NUMBER-FLUCTUATION 1/f NOISE FROM TUNNELLING TRAPS IN A NITRIDE GATE STACK

QUESTION

A recessed-gate GaN transistor has an insulator of thickness t between channel and gate. The gate has width W and length Lg. Traps in the insulator exchange electrons with the channel by tunnelling. Their density Nt, per volume and per energy, is uniform. Derive the gate-referred voltage noise S_V(f) and evaluate it for a model device with an SiO₂ dielectric.

Result to be shown:

S_V(f) = q² kT λ Nt / (W Lg C² f), with λ = ħ / (2 √(2mB)).

Here q > 0 is the elementary charge, C = ε/t the insulator capacitance per area, ε the insulator permittivity, m the electron mass in the barrier and B the barrier height seen by the tunnelling electron.

PREMISES AND CONVENTIONS

P1. The depth z is measured from the channel interface (z = 0) towards the gate (z = t). Traps fill the layer 0 ≤ z ≤ d, with d < t. Their density Nt does not depend on depth or energy.

P2. Each trap has one non-degenerate level and holds n = 0 or n = 1 electron. The traps are independent of one another.

P3. Traps exchange electrons elastically with the channel and with no other reservoir. The channel is in equilibrium at temperature T with a fixed Fermi level μ.

P4. The barrier has constant height B. The tunnelling rate is proportional to the squared channel wave function at the trap, with a prefactor independent of depth and energy.

P5. Channel charge is the sole route from trap to drain current: trapped charge leaves the mobility unchanged. The drain voltage is small enough for the channel to be treated as uniform under the gate, and edge fields are left out.

P6. Spectra are one-sided: integrating S(f) from f = 0 to ∞ gives the variance. The angular frequency is ω = 2πf, and A = W Lg is the gate area.

SOLUTION

Step 1. Tunnelling time

Inside the barrier the electron energy lies B below the band edge, so the wave function obeys

(ħ²/2m) ψ″ = B ψ.

The solution that decays away from the channel is ψ ∝ exp(−κz), with κ = √(2mB)/ħ. The rate follows the square of ψ:

Γ(z) = Γ₀ exp(−2κz) = Γ₀ exp(−z/λ).

Comparing exponents gives

λ = 1/(2κ) = ħ / (2 √(2mB)).

The factor 2 in front of the root comes from squaring the wave function. With τ = 1/Γ and τ₀ = 1/Γ₀,

τ(z) = τ₀ exp(z/λ).     (1)

Step 2. Correlation of one trap

Let φ(E) = 1/[1 + exp((E − μ)/kT)] be the occupation of channel states at the trap energy E. Elastic capture needs a filled channel state, and elastic emission needs an empty one. An empty trap therefore fills at the rate Γφ, and a full trap empties at the rate Γ(1 − φ).

Let P(s) be the probability that the trap is full at time s. Then

dP/ds = Γφ(1 − P) − Γ(1 − φ)P = Γ(φ − P).

The stationary value is P = φ. For a trap known to be full at s = 0, the initial condition P(0) = 1 gives

P(s) = φ + (1 − φ) exp(−Γs).

The product n(0)n(s) equals 1 when the trap is full at both times and is zero otherwise. Its stationary mean is φP(s). Subtracting the squared mean φ² leaves the covariance

K(s) = φ(1 − φ) exp(−s/τ), s ≥ 0.     (2)

The relaxation time is τ = 1/Γ at every energy, because the capture and emission rates add up to Γ.

Step 3. Spectrum of one trap

For a stationary process K is even in s. The one-sided spectrum is therefore

S_n(f) = 4 ∫₀^∞ K(s) cos(ωs) ds.

Since ∫₀^∞ exp(−s/τ) cos(ωs) ds = τ/(1 + ω²τ²),

S_n(f) = φ(1 − φ) · 4τ/(1 + ω²τ²).     (3)

To check the prefactor, integrate over frequency:

∫₀^∞ 4τ df/(1 + 4π²f²τ²) = 4τ · (1/2πτ) · (π/2) = 1.

The integrated spectrum is φ(1 − φ), which is the variance of a variable that takes the values 0 and 1 with mean φ.

Step 4. Sum over energy

Spectra of independent traps add. The element dz dE contains A Nt dz dE traps. Differentiating the Fermi function gives

φ(1 − φ) = −kT dφ/dE.

Since φ falls from 1 to 0 across the energy axis,

∫ φ(1 − φ) dE = kT.     (4)

The number N of trapped electrons under the gate thus has the spectrum

S_N(f) = A Nt kT ∫₀^d 4τ(z)/(1 + ω²τ(z)²) dz.     (5)

Step 5. Sum over depth

Equation (1) gives dz = λ dτ/τ. Let τ₁ = τ₀ exp(d/λ) be the time constant at the far side of the trap layer. The factor τ in the numerator of (5) cancels:

∫₀^d 4τ/(1 + ω²τ²) dz = 4λ ∫ dτ/(1 + ω²τ²), taken from τ₀ to τ₁,

= (4λ/ω) [arctan(ωτ₁) − arctan(ωτ₀)].

Substituting ω = 2πf,

S_N(f) = (A Nt kT λ/f) η(f),

η(f) = (2/π) [arctan(ωτ₁) − arctan(ωτ₀)].     (6)

For positive x, arctan x = π/2 − arctan(1/x), and arctan x ≤ x. Hence

0 ≤ 1 − η = (2/π) [arctan(ωτ₀) + arctan(1/ωτ₁)] ≤ (2/π) [ωτ₀ + 1/(ωτ₁)].     (7)

In the limit ωτ₀ → 0 and ωτ₁ → ∞, η tends to 1 and

S_N(f) = W Lg Nt kT λ/f.     (8)

The power of f comes from the exponential relation between time and depth. Uniform spacing in z produces a density of time constants proportional to 1/τ.

Step 6. Check of the summed spectrum

Equation (5) and the unit area found in Step 3 require the total variance

∫₀^∞ S_N df = A Nt kT d.

Equation (6) must give the same value. Write the difference of arctangents as an integral over τ:

arctan(ωτ₁) − arctan(ωτ₀) = ∫ 2πf dτ/(1 + 4π²f²τ²), from τ₀ to τ₁.

Divide by f and integrate over frequency first. The integrand is positive, so the order may be exchanged. The frequency integral of 2π/(1 + 4π²f²τ²) is π/(2τ). The remaining integral over τ gives (π/2) ln(τ₁/τ₀) = (π/2) d/λ. Therefore

∫₀^∞ S_N df = A Nt kT λ · (2/π) · (π/2) · d/λ = A Nt kT d,

as required. The finite time constants τ₀ and τ₁ keep this variance finite.

Step 7. Gate voltage equivalent to one trapped electron

Gate-referred noise is defined through the gate-voltage change δV that restores the channel charge, and by P5 the drain current, after a trap has changed its occupation.

Average the potential over the gate area. One electron at depth z then acts as a sheet of charge density −q/A. Keeping the channel charge fixed keeps the electric field at z = 0 fixed. By Gauss's law the field between the sheet and the gate changes by −q/(Aε), while the field between the channel and the sheet is unchanged. The potential difference from channel to gate is minus the integral of the field, so

δV = (q/Aε)(t − z) = (q/AC)(1 − z/t).     (9)

A trapped electron therefore requires a more positive gate voltage. Its weight is 1 at the channel interface and falls linearly to 0 at the gate.

Step 8. Gate-referred noise

A spectrum scales with the square of the amplitude. Each depth element in (5) is therefore multiplied by (q/AC)² (1 − z/t)². For 0 ≤ z ≤ d this squared weight lies between (1 − d/t)² and 1, which gives

(1 − d/t)² q² S_N/(A²C²) ≤ S_V ≤ q² S_N/(A²C²).

For a trap layer thin compared with the insulator, d/t → 0, the two bounds meet. The trapped charge then counts as charge at the interface, and S_V = q² S_N/(A²C²). Inserting (8) and A = W Lg,

S_V(f) = q² kT λ Nt / (W Lg C² f).     (10)

This is the stated result. One power of the area survives: the number variance grows as A, while the squared voltage per electron falls as 1/A². Since C = ε/t, equation (10) also gives S_V ∝ t² at fixed Nt, λ and ε.

Step 9. Depth that produces the noise at one frequency

Define u = ln(ωτ) and the depth z* at which ωτ = 1:

z* = λ ln[1/(ωτ₀)].     (11)

Then z = z* + λu, and

4τ/(1 + ω²τ²) = (4/ω) · eᵘ/(1 + e²ᵘ) = (2/ω) sech u.     (12)

In the limit used for (8), u runs from −∞ to ∞. Since ∫ sech u du = π, the share of the number noise that comes from the interval du is (1/π) sech u du. The share between −b and b is (2/π) arctan(sinh b), which equals 1/2 at sinh b = 1. Half of the number noise at frequency f therefore comes from a layer of thickness 2λ arsinh 1 centred on z*.

The same distribution gives the correction for the weight in (9). For finite d/t, equation (10) is multiplied by the mean squared weight

G = (1/π) ∫ (1 − z*/t − λu/t)² sech u du.

The term linear in u vanishes because sech u is even. The quadratic term needs ∫ u² sech u du. For u > 0,

sech u = 2 [exp(−u) − exp(−3u) + exp(−5u) − …].

The partial sums of this alternating series lie between 0 and 2 exp(−u), so it may be integrated term by term after multiplication by u². With ∫₀^∞ u² exp(−ju) du = 2/j³, and a factor 2 for the two halves of the axis,

∫ u² sech u du = 8 (1 − 1/3³ + 1/5³ − …) = 8 · π³/32 = π³/4.

Hence

G = (1 − z*/t)² + (πλ/2t)².     (13)

Equation (10) is the case G = 1.

NUMERICAL ILLUSTRATION

The gate measures W = 50 µm by Lg = 2 µm. The temperature is 300 K and the frequency is 10 Hz.

The model SiO₂ dielectric is described by these assumed parameters:

relative permittivity: 4
thickness t: 30 nm
barrier height B: 2.5 eV
barrier mass m: 0.4 free-electron masses
trap density Nt: 10¹⁹ cm⁻³ eV⁻¹
interface time constant τ₀: 10⁻¹⁰ s
depth of the trap layer d: 3 nm

The results below are properties of this model.

(i) Decay length. Step 1 gives λ = 0.0976 nm.

(ii) Capacitance. C = ε/t = 0.00118 F/m².

(iii) Range of time constants. At the chosen frequency ωτ₀ = 6.28 × 10⁻⁹ and ωτ₁ = 1.41 × 10⁵. Equation (7) gives 1 − η = 4.53 × 10⁻⁶, so the finite range of time constants changes (10) by this fraction.

Against the pure 1/f law (10), the spectrum with finite time constants, which is (10) multiplied by η(f) from (6), is plotted over frequency for the model device, with τ₀ = 10⁻¹⁰ s, d = 3 nm and the trapped charge counted at the interface. The two curves coincide well inside the range from 1/(2πτ₁) = 7.11 × 10⁻⁵ Hz to 1/(2πτ₀) = 1.59 × 10⁹ Hz. Below this range the full spectrum levels off, and above it the spectrum falls faster than 1/f.

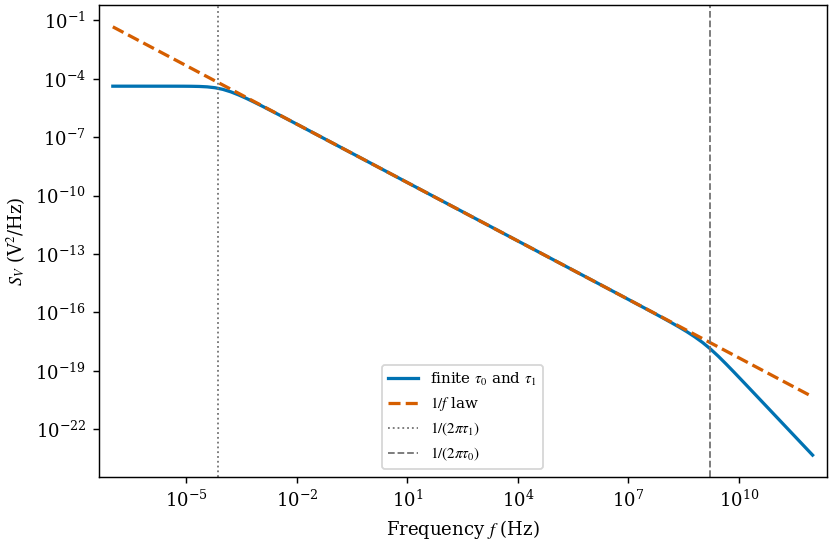

(iv) Interface-charge result. The thermal energy is kT = 25.9 meV. Equation (10) gives

S_V(10 Hz) = 4.65 × 10⁻¹⁰ V²/Hz.

(v) Depth correction. Equation (11) gives z* = 1.84 nm, which lies inside the trap layer. Half of the number noise comes from a layer 0.172 nm thick around this depth. Equation (13) gives G = 0.8809, and direct integration over 0 ≤ z ≤ d gives 0.8809. With the trapped charge at its actual depth,

S_V(10 Hz) = 4.09 × 10⁻¹⁰ V²/Hz.

For this model device, the value in (iv) is the answer from the stated formula, and the value in (v) includes the electrostatic weight of the trap depth.